Au–S bond at an Au/MoS₂ contact: electronegativity difference and hardness from charge data

Problem

A calculation on one Au–S bond at an Au/MoS₂ contact gives the number q of electrons passed from Au to S at four bond lengths d. The values are made for this exercise, so what we infer from them belongs to the model below, not to the real materials.

d = 2.4 Å: q = 0.141
d = 2.6 Å: q = 0.108
d = 2.8 Å: q = 0.093
d = 3.0 Å: q = 0.080

Each q has an independent standard error σ = 0.002. At first we take the lengths as free of error. Find the parameters of the bond and their errors, then predict the charge at d₀ = 2.5 Å.

Model

Let an atom with net charge Qe, where e is the positive elementary charge, have the energy

E(Q) = E(0) + XQ + ηQ²/2.

Setting E(1) − E(0) = I, the ionisation energy, and E(0) − E(−1) = A, the electron affinity, gives the Mulliken electronegativity X = (I + A)/2 and the hardness η = I − A.

We treat the pair as neutral and closed, with unscreened point charges +qe on Au and −qe on S. We take X and η to be independent of d, and any other bond energy to be independent of q. Define

ΔX = X(S) − X(Au), H = η(Au) + η(S), u = 2e²/(4πε₀d).

The Coulomb energy is −uq²/2, so the transfer changes the energy by

U(q) = −ΔX q + (H − u)q²/2.

The condition dU/dq = 0 equalises the two electronegativities, each including the potential of the partner. It gives

q = ΔX/(H − u).

This is a stable minimum if H − u > 0, that is, for d above the critical length d_c = 2e²/(4πε₀H). The four atomic parameters enter through ΔX and H, so the data can fix these two combinations but cannot separate the atoms.

Inversion

The reciprocal y = 1/q is linear in u:

y = (H − u)/ΔX.

We work to first order in the errors. The error of yᵢ is then σ/qᵢ², and its least-squares weight is wᵢ = qᵢ⁴/σ². Define

W = Σwᵢ, ū = Σwᵢuᵢ/W, M = Σwᵢ(uᵢ − ū)².

Minimising χ² = Σwᵢ[yᵢ − ȳ − b(uᵢ − ū)]² over ȳ and b gives

ȳ = Σwᵢyᵢ/W, b = Σwᵢ(uᵢ − ū)yᵢ/M.

The data yield ū = 11.46 eV, ȳ = 8.313 and b = −2.219 eV⁻¹, with χ² = 0.90 for two degrees of freedom. Comparing the fitted line with the model gives

ΔX = −1/b, H = ū − ȳ/b.

Random errors

Both ȳ and b are linear in the independent yᵢ, whose variances are 1/wᵢ. Hence var(ȳ) = 1/W and var(b) = 1/M. Their covariance vanishes because Σwᵢ(uᵢ − ū) = 0. Differentiating the inversion gives

δ(ΔX) = ΔX² δb,
δH = ΔX δȳ + ΔX(H − ū) δb.

Squaring and averaging, we find

var(ΔX) = ΔX⁴/M,
var(H) = ΔX²[1/W + (H − ū)²/M],
cov(ΔX, H) = ΔX³(H − ū)/M.

The inferred parameters are

ΔX = 0.451 ± 0.021 eV,
H = 15.20 ± 0.18 eV.

They share the slope error, and their correlation coefficient is 0.98. The critical length has the same relative error as H, so d_c = 1.894 ± 0.022 Å. All four bonds are longer than this and satisfy the stability condition.

The four values of 1/q are compared in the figure with the fitted line y = (H − u)/ΔX, drawn with its standard error √[1/W + (u − ū)²/M] on either side. The data end at u = 12.0 eV, so the zero at u = H = 15.20 eV is reached by extrapolation, along which the error grows. Tilting the line about ū to a shallower slope raises ΔX and moves the zero to larger H, which is why the two errors are so strongly correlated.

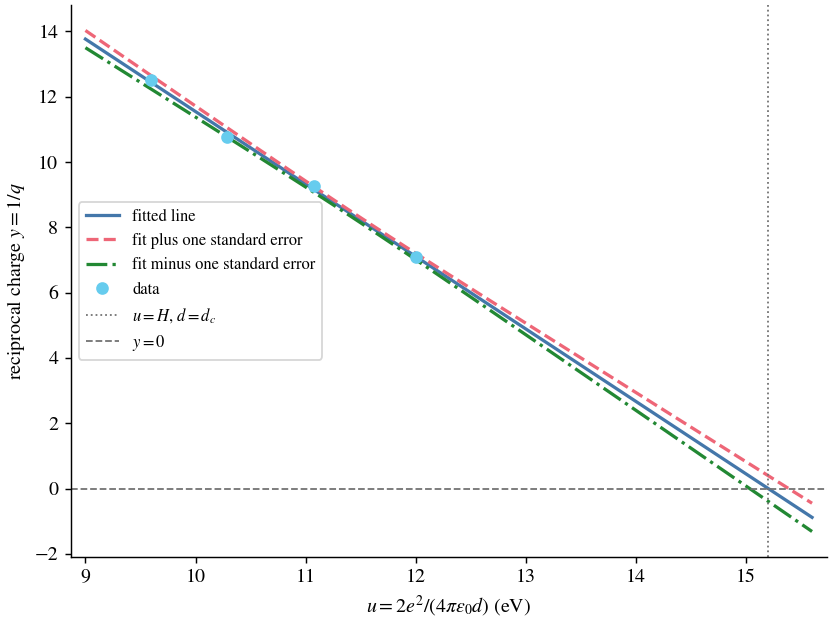

Systematic errors

If all charges are too large by a common factor λ, the weights keep their ratios, while ȳ and b are divided by λ. The inferred ΔX is multiplied by λ, and H is unchanged.

If all lengths are too large by δd, each uᵢ shifts by δuᵢ = −uᵢ δd/dᵢ. For points on the fitted line this is equivalent to a change δyᵢ = −b δuᵢ = δuᵢ/ΔX. With g = Σwᵢ(uᵢ − ū)δuᵢ/M, the differentials above become

δ(ΔX) = g ΔX,
δH = Σwᵢδuᵢ/W + g(H − ū).

An assumed offset δd = 0.02 Å shifts ΔX by −0.0069 eV and H by −0.15 eV.

Prediction

At d₀, where u = u₀, the fitted line gives

q₀ = 1/[ȳ + b(u₀ − ū)],
var(q₀) = q₀⁴[1/W + (u₀ − ū)²/M].

Thus q₀ = 0.1224 ± 0.0012. Since q rises with ΔX and falls with H, their positively correlated errors partly cancel. Treating them as independent would give an error of 0.0082, too large by a factor of 6.9.

For the contact, take one S site per hexagonal surface cell, with the MoS₂ lattice constant a = 3.16 Å (compiled value, arXiv:1605.07067). Let an assumed fraction f = 0.02 of the sites form bonds of length d₀, normal to the interface, unscreened and independent of one another. Their density is n = 2f/(√3 a²) = 2.31 × 10¹³ cm⁻².

Averaged over the plane, the charges form two sheets ±neq₀ with a field neq₀/ε₀ between them. The potential therefore drops from the Au side to the MoS₂ side by

ΔV = neq₀d₀/ε₀ = 0.1280 ± 0.0012 V,

where the error is that of q₀ alone. Electron levels on the MoS₂ side rise by eΔV relative to the metal, so the charge transfer raises the model's electron barrier by 0.128 eV.